# Ion energy spread in a radio-frequency sheath: relaxation model

**Conventions for all problems.** The sheath fills $0<x<s$, with the plasma edge at $x=0$ and the electrode at $x=s$. The voltage $V(t)$ is the positive potential drop from edge to electrode,
$$V(t)=V_0+V_1\sin\omega t,\qquad V_0>V_1>0 .$$
Ions carry charge $+e$, have mass $M$, start from rest at the edge and cross without collisions. $\mathcal E$ is the kinetic energy on reaching the electrode. The spread $\Delta\mathcal E$ is the largest minus the smallest $\mathcal E$ over one period.

**Relaxation model.** An ion that arrives at time $t$ has energy $\mathcal E(t)=eW(t)$, where the effective voltage $W$ obeys
$$\frac{dW}{dt}=\frac{V(t)-W}{\tau},\qquad \tau>0 .$$

## Problem 1. The effective voltage as a memory (5 marks)

(a) Solve the relaxation equation for a given $W(t_0)$.
(b) Show that the influence of $W(t_0)$ dies out, and write the remaining solution as a weighted average of earlier voltages.

### Solution

(a) Multiply the equation by $e^{t/\tau}$ and collect the terms in $W$:
$$\frac{d}{dt}\left(W e^{t/\tau}\right)=\frac{V(t)}{\tau}\,e^{t/\tau}.$$
Integration from $t_0$ to $t$ gives
$$W(t)=W(t_0)\,e^{-(t-t_0)/\tau}+\frac1\tau\int_{t_0}^{t}V(t')\,e^{-(t-t')/\tau}\,dt' .$$

(b) The first term vanishes as $t-t_0\to\infty$. Two solutions with different starting values therefore approach each other, and each approaches the same periodic state. With the delay $r=t-t'$ this state is
$$W(t)=\int_0^\infty K_{\rm rel}(r)\,V(t-r)\,dr,\qquad K_{\rm rel}(r)=\frac{e^{-r/\tau}}{\tau}.$$
The weight is positive and its integral is 1, so $W$ is an average. Its mean delay is $\int_0^\infty rK_{\rm rel}\,dr=\tau$. A constant voltage gives $W=V$, hence $\mathcal E=eV$, the energy of free fall through a steady drop.

## Problem 2. Response to the sinusoidal voltage (6 marks)

Find the periodic $W(t)$ for $V=V_0+V_1\sin\omega t$ and deduce $\Delta\mathcal E$.

### Solution

Try $W=V_0+a\sin\omega t+b\cos\omega t$. The relaxation equation, multiplied by $\tau$, becomes
$$\omega\tau\,(a\cos\omega t-b\sin\omega t)=(V_1-a)\sin\omega t-b\cos\omega t .$$
The coefficients of $\cos\omega t$ and $\sin\omega t$ must agree separately:
$$b=-\omega\tau\,a,\qquad -\omega\tau\,b=V_1-a .$$
Inserting the first relation in the second yields $\omega^2\tau^2a=V_1-a$, so
$$a=\frac{V_1}{1+\omega^2\tau^2},\qquad b=-\frac{\omega\tau V_1}{1+\omega^2\tau^2}.$$
The amplitude is $\sqrt{a^2+b^2}=V_1/\sqrt{1+\omega^2\tau^2}$. Writing the sum as one sine gives
$$W(t)=V_0+\frac{V_1}{\sqrt{1+\omega^2\tau^2}}\,\sin(\omega t-\varphi),\qquad \varphi=\arctan\omega\tau .$$
The energy $eW$ swings symmetrically about $eV_0$. Its maximum minus its minimum is twice $e$ times the amplitude:
$$\boxed{\Delta\mathcal E=\frac{2eV_1}{\sqrt{1+\omega^2\tau^2}}}$$
The energy maximum follows the voltage maximum after the time $\varphi/\omega$.

## Problem 3. The two limits and their junction (5 marks)

(a) Find the low- and high-frequency limits of $\Delta\mathcal E$ at fixed $\tau$.
(b) Locate the frequency at which the two limiting laws meet, and find the largest relative reduction of $\Delta\mathcal E$ below the smaller of them.

### Solution

(a) Put $z=\omega\tau$. For $z\to0$ the root tends to 1, and
$$\Delta\mathcal E\to 2eV_1 .$$
For $z\to\infty$ the ratio $\sqrt{1+z^2}/z$ tends to 1, and
$$\Delta\mathcal E\to\frac{2eV_1}{\omega\tau}.$$
The first limit is the full voltage swing times the charge. The second falls as $1/\omega$.

(b) The two laws are equal at $z=1$, that is, at the corner frequency
$$f_c=\frac{1}{2\pi\tau}.$$
For $z\le1$ the smaller law is $2eV_1$, and the ratio of $\Delta\mathcal E$ to it is $1/\sqrt{1+z^2}$, which decreases with $z$. For $z\ge1$ the smaller law is $2eV_1/z$, and the ratio is $z/\sqrt{1+z^2}$, which increases with $z$. The ratio thus has its minimum $1/\sqrt2$ at $z=1$. The largest reduction is the fraction $1-1/\sqrt2$, or 29.3 %.

## Problem 4. Distribution of arrival energies (5 marks)

Assume in addition that equal numbers of ions arrive in equal time intervals. Find the normalised energy distribution $g(\mathcal E)$ of the relaxation model, its standard deviation, and the fraction of ions in the central half of the energy range.

### Solution

Let $A=\Delta\mathcal E/2$ and $\theta=\omega t-\varphi$, so that $\mathcal E=eV_0+A\sin\theta$. The phase $\theta$ is uniformly distributed over $2\pi$. Each energy inside the range is reached at two phases per period, and at both $|d\mathcal E/d\theta|=A|\cos\theta|$. Hence
$$g(\mathcal E)=\frac{2}{2\pi A|\cos\theta|}=\frac{1}{\pi\sqrt{A^2-(\mathcal E-eV_0)^2}},\qquad |\mathcal E-eV_0|<A .$$
The density grows without bound at both ends of the range. The spread $\Delta\mathcal E$ is therefore the separation of two peaks.

The mean of $\sin^2\theta$ is $1/2$, so the standard deviation is
$$\sigma_{\mathcal E}=\frac{A}{\sqrt2}=\frac{\Delta\mathcal E}{2\sqrt2}.$$
The fraction with $|\mathcal E-eV_0|<A/2$ is
$$\frac1\pi\int_{-1/2}^{1/2}\frac{dq}{\sqrt{1-q^2}}=\frac2\pi\arcsin\frac12=\frac13 .$$
The two outer quarters of the range together hold the other two thirds.

## Problem 5. Transit through a steady sheath with two ion species (7 marks)

Set $V_1=0$. Two singly charged species $k$ with masses $M_k$ and steady current densities $J_k$ cross the same sheath. Neglect electron charge in the sheath and take the field at its edge as zero.

(a) Show that the potential drop $\phi(x)$ from the edge to $x$ has a shape that does not depend on the ion mixture.
(b) Find the transit time $T$ of an ion of mass $M$.

### Solution

(a) Energy conservation gives the speeds $v_k=\sqrt{2e\phi/M_k}$. The charge density is the sum of $J_k/v_k$:
$$\rho=C\phi^{-1/2},\qquad C=\sum_kJ_k\sqrt{\frac{M_k}{2e}} .$$
The electric potential is $-\phi$, so Poisson's equation reads $\phi''=\rho/\varepsilon_0=(C/\varepsilon_0)\phi^{-1/2}$. Multiply by $\phi'$ and integrate from the edge, where $\phi=\phi'=0$:
$$\tfrac12\phi'^2=\frac{2C}{\varepsilon_0}\phi^{1/2}\quad\Rightarrow\quad\phi'=2\sqrt{\frac{C}{\varepsilon_0}}\,\phi^{1/4}.$$
A second integration gives $\tfrac43\phi^{3/4}=2\sqrt{C/\varepsilon_0}\,x$. With $\phi(s)=V_0$,
$$\phi(x)=V_0\left(\frac xs\right)^{4/3}.$$
The mixture enters through $C$, which fixes $s$ for a given $V_0$, but not through the shape. Both species fall through the same profile.

(b) Let $\xi=x/s$ and $v_0=\sqrt{2eV_0/M}$. The speed at $\xi$ is $v_0\xi^{2/3}$, and the time needed to reach $\xi$ is
$$t(\xi)=\frac{s}{v_0}\int_0^\xi\xi'^{-2/3}\,d\xi'=\frac{3s}{v_0}\,\xi^{1/3}.$$
At the electrode this becomes
$$T=\frac{3s}{v_0}=3s\sqrt{\frac{M}{2eV_0}},\qquad \xi=\left(\frac tT\right)^3 .$$

## Problem 6. Which voltages does an arriving ion remember? (7 marks)

Restore the oscillation. Keep $s$ fixed and let the potential drop keep its shape, $\phi(x,t)=V(t)\,\xi^{4/3}$. Find $\mathcal E$ to first order in $V_1/V_0$ as a weighted average of earlier voltages.

### Solution

The force on an ion is $e\,\partial\phi/\partial x$. The work done along its path is its final energy:
$$\mathcal E=e\int_0^1V\big(t(\xi)\big)\,\tfrac43\xi^{1/3}\,d\xi .$$
The constant part $V_0$ contributes $eV_0$, whatever the timing of the path. The oscillating part already contains one factor $V_1$. To first order its timing can be taken from the steady motion of Problem 5.

Let the ion arrive at $t$. At position $\xi$ it still has the time $r=T(1-\xi^{1/3})$ to go, so it feels the voltage $V(t-r)$ there. From $\xi=(1-r/T)^3$ follows
$$|d\xi|=\frac3T\left(1-\frac rT\right)^2dr ,$$
and the work integral becomes
$$\mathcal E(t)=e\int_0^TK(r)\,V(t-r)\,dr,\qquad K(r)=\frac4T\left(1-\frac rT\right)^3 .$$
The integral of $K$ over $0<r<T$ is 1. The result has the structure found in Problem 1, with a memory that ends after one transit time. Recent voltages weigh most, because the power delivered to the ion, force times speed, grows along its path.

## Problem 7. Fixing the relaxation time (9 marks)

(a) Replace $K$ by an exponential $Be^{-r/\tau}$ with the same integral and the same value at $r=0$. Find $\tau$.
(b) Show that this choice gives the spread of Problem 6 its correct leading behaviour at both low and high frequency.
(c) Decide which of the two descriptions gives the smaller spread at low, nonzero frequency.

### Solution

(a) Equal integrals require $B\tau=1$, and equal initial values require $B=4/T$. Hence
$$\boxed{\tau=\frac T4=\frac{3s}{4}\sqrt{\frac{M}{2eV_0}}}$$
The exponential is the memory $K_{\rm rel}$ of Problem 1.

(b) Let $\Theta=\omega T$ and $y=r/T$. A sinusoidal voltage averaged with $K$ keeps its frequency, and its amplitude is multiplied by $|H|$, where
$$H(\Theta)=\int_0^14(1-y)^3e^{-i\Theta y}\,dy .$$
Repeated integration by parts gives, with $p=i\Theta$,
$$H=4\left[\frac1p-\frac3{p^2}+\frac6{p^3}-\frac{6(1-e^{-p})}{p^4}\right].$$
The spread of Problem 6 is therefore $\Delta\mathcal E_K=2eV_1|H(\Theta)|$. For $\Theta\to0$ the defining integral tends to 1, and $\Delta\mathcal E_K\to2eV_1$. For $\Theta\to\infty$ the term $4/p$ dominates, and
$$\Delta\mathcal E_K\to\frac{8eV_1}{\omega T}=\frac{8eV_1}{3\omega s}\sqrt{\frac{2eV_0}{M}} .$$
The relaxation model gives $2eV_1$ and $2eV_1/(\omega\tau)$. With $\tau=T/4$ the latter equals $8eV_1/(\omega T)$. Both limits agree.

(c) Expanding the exponential in $H$ to second order gives
$$|H|^2=1-\Theta^2\left(\langle y^2\rangle-\langle y\rangle^2\right)+\dots$$
The averages use the weight $4(1-y)^3$ and are $\langle y\rangle=1/5$ and $\langle y^2\rangle=1/15$. The bracket is $1/15-1/25=2/75$, so
$$|H|=1-\frac{\Theta^2}{75}+\dots,\qquad \frac1{\sqrt{1+\Theta^2/16}}=1-\frac{\Theta^2}{32}+\dots$$
The relaxation model has the larger reduction and hence the smaller spread at low, nonzero frequency.

## Problem 8. H⁺ and H₃⁺ at 1 MHz (10 marks)

A hydrogen plasma in a processing reactor sends H⁺ and H₃⁺ through one model sheath. The specified conditions are a mean voltage of 100 V, an oscillation amplitude of 20 V, a fixed thickness of 10 mm and a frequency of 1 MHz. The ion masses are 1.00728 amu for H⁺ and 3.02293 amu for H₃⁺. Use the premises of Problems 5 to 7.

(a) Calculate $\tau$, $\omega\tau$, $f_c$ and $\Delta\mathcal E$ for both ions, together with the limits of the energy range and the delay of the energy maximum.
(b) Compare the spreads with the transit average of Problem 6.
(c) Find how the ratio of the two spreads depends on frequency.
(d) At which frequency does each spread equal half its low-frequency limit?

### Solution

(a) Both ions share $s$, $V_0$ and $V_1$, and by Problem 5 they share the potential profile. They differ in mass, and $\tau\propto\sqrt M$. For H⁺ the steady final speed is $v_0=$ 138 km/s, which gives $T=$ 217 ns and $\tau=T/4=$ 54.2 ns. For H₃⁺ the corresponding values are 79.9 km/s, 375 ns and 93.9 ns. The formulas of Problems 2 and 3 then give:

| Quantity | H⁺ | H₃⁺ |
|---|---|---|
| $\omega\tau$ | 0.340 | 0.590 |
| $f_c$ (MHz) | 2.94 | 1.70 |
| $\Delta\mathcal E$ (eV) | 37.9 | 34.5 |
| lowest energy (eV) | 81.1 | 82.8 |
| highest energy (eV) | 119 | 117 |
| delay $\varphi/\omega$ (ns) | 52.2 | 84.8 |

The low-frequency limit of the spread is $2eV_1=$ 40 eV for both. Each ion has $\omega\tau<1$, so the drive lies below both corner frequencies. The heavier ion averages over a longer time and has the smaller spread. If the arrival rates are constant in time, as in Problem 4, the standard deviations are 13.4 eV for H⁺ and 12.2 eV for H₃⁺.

(b) The arguments of $H$ are $\Theta=4\omega\tau=$ 1.36 for H⁺ and 2.36 for H₃⁺. The transit average gives $\Delta\mathcal E_K=$ 39.0 eV and 37.2 eV. The relaxation values lie below these by 3.0 % and 7.3 %. The sign agrees with Problem 7(c). Both descriptions give H₃⁺ the smaller spread.

The comparison of the relaxation model with the transit average is extended here to other frequencies, with the mean voltage of 100 V, the amplitude of 20 V and the thickness of 10 mm held fixed. For each ion the two curves merge at low and at high frequency, as Problem 7(b) requires, and in between the relaxation model gives the smaller spread.

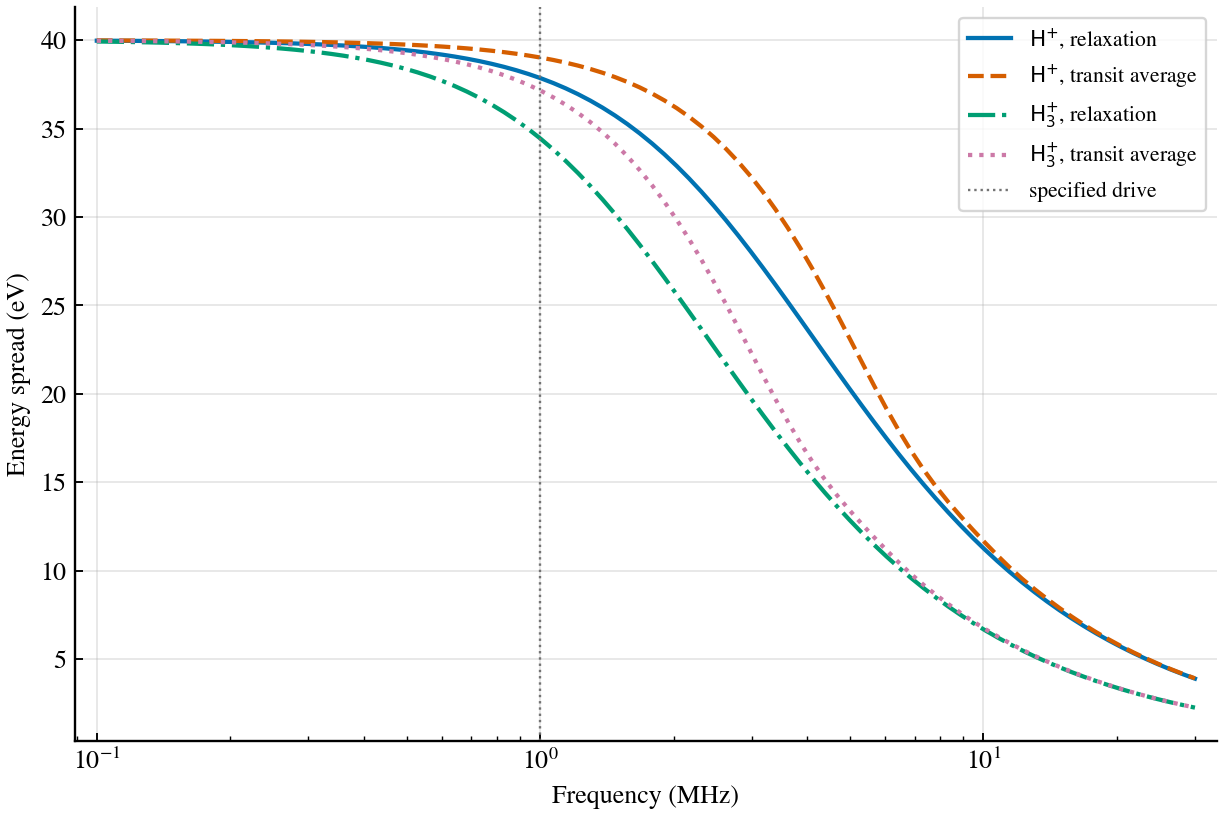

(c) Let $\mu=M_3/M_1$ be the mass ratio of H₃⁺ to H⁺, and let $q=(\omega\tau_1)^2$ with $\tau_1$ the relaxation time of H⁺. Since $\tau^2\propto M$,
$$\left(\frac{\Delta\mathcal E_{\mathrm{H}^+}}{\Delta\mathcal E_{\mathrm{H}_3^+}}\right)^2=\frac{1+\mu q}{1+q},\qquad \frac{d}{dq}\,\frac{1+\mu q}{1+q}=\frac{\mu-1}{(1+q)^2}>0 .$$
The ratio rises steadily with frequency, from 1 at $\omega\to0$ to $\sqrt\mu=$ 1.73 at $\omega\to\infty$. At 1 MHz it is 1.10. The voltage amplitude cancels in this ratio.

(d) The condition $1/\sqrt{1+\omega^2\tau^2}=1/2$ gives $\omega\tau=\sqrt3$, so the frequency is $\sqrt3\,f_c$. This is 5.09 MHz for H⁺ and 2.94 MHz for H₃⁺.

**Final result.** For the specified sheath at 1 MHz, the relaxation model gives an energy spread of 37.9 eV for H⁺ and 34.5 eV for H₃⁺, each centred on 100 eV.